# Hall density with equal and unequal mobilities

In a film whose electrons all share one mobility, the Hall sheet density counts them, wherever they sit. Series C is that familiar limit: a uniform interior plus a conducting surface layer of the same mobility. Series A and B are model films with the same interior and the same surface charge as C, but a different surface mobility. All three were calculated for parallel conduction in a weak magnetic field, with one relaxation time per layer.

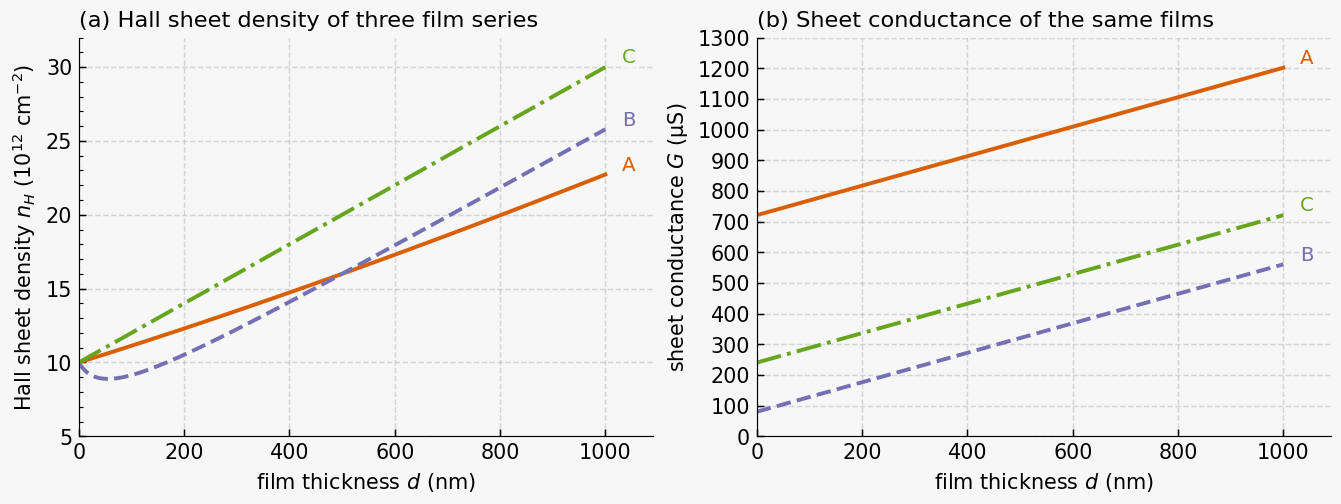

What carries over from C is the rate at which conductance grows with thickness. In (b) the lines are parallel, because each added nanometre of interior contributes the same amount. The surface mobility sets their height: at zero thickness A starts at three times C's conductance and B at a third of it. The count does not carry over. In (a), A and B fall below C at every finite thickness, although the three films hold equal numbers of electrons there.

That deficit measures something not plotted: the spread of mobility among the electrons. With $N$ the total sheet density and averages taken over all electrons, the sheet conductance is $G=eN\langle\mu\rangle$ and the Hall mobility is $\mu_H=\langle\mu^2\rangle/\langle\mu\rangle$. Hence

$$n_H=\frac{G}{e\mu_H}=\frac{N}{1+s^2},\qquad s=\sqrt{\frac{N}{n_H}-1},$$

where $s$ is the standard deviation of the mobility divided by its mean. Curve C supplies $N$.

Try it where A and B cross, at $n_H\approx16\times10^{12}$ cm⁻². Directly above, C stands at twice its zero-thickness value, so interior and surface hold equal charge. The ratio $N/n_H$ is 1.25 and $s=0.5$ for both series.

For two equal populations, the mean plus and minus one standard deviation are the two mobilities themselves. At this thickness A has $G\approx960$ µS, so

$$\langle\mu\rangle=\frac{960\times10^{-6}}{1.602\times10^{-19}\times2.0\times10^{13}}\approx300\ \text{cm}^2/\text{Vs},$$

and its layers have mobilities near 450 and 150 cm²/Vs. Repeat the division with B's conductance and the pair becomes 150 and 50. The shared value, 150, belongs to the interior. The surface is therefore three times faster than the interior in A and three times slower in B, in line with the order of the intercepts in (b).

This also explains the crossing: exchanging the mobilities of two equally populated layers leaves $n_H$ unchanged, and so does scaling both by a common factor.

At the right-hand edge the interior holds two thirds of the electrons, and the same formula gives $s$ just under 0.6 for A but about 0.4 for B. The two mobilities still differ threefold in each series, but a fast minority leaves the mean low, while a slow minority leaves it high.

For a real film, $N$ must come from an independent count, and energy-dependent scattering within each layer also contributes to the deficit.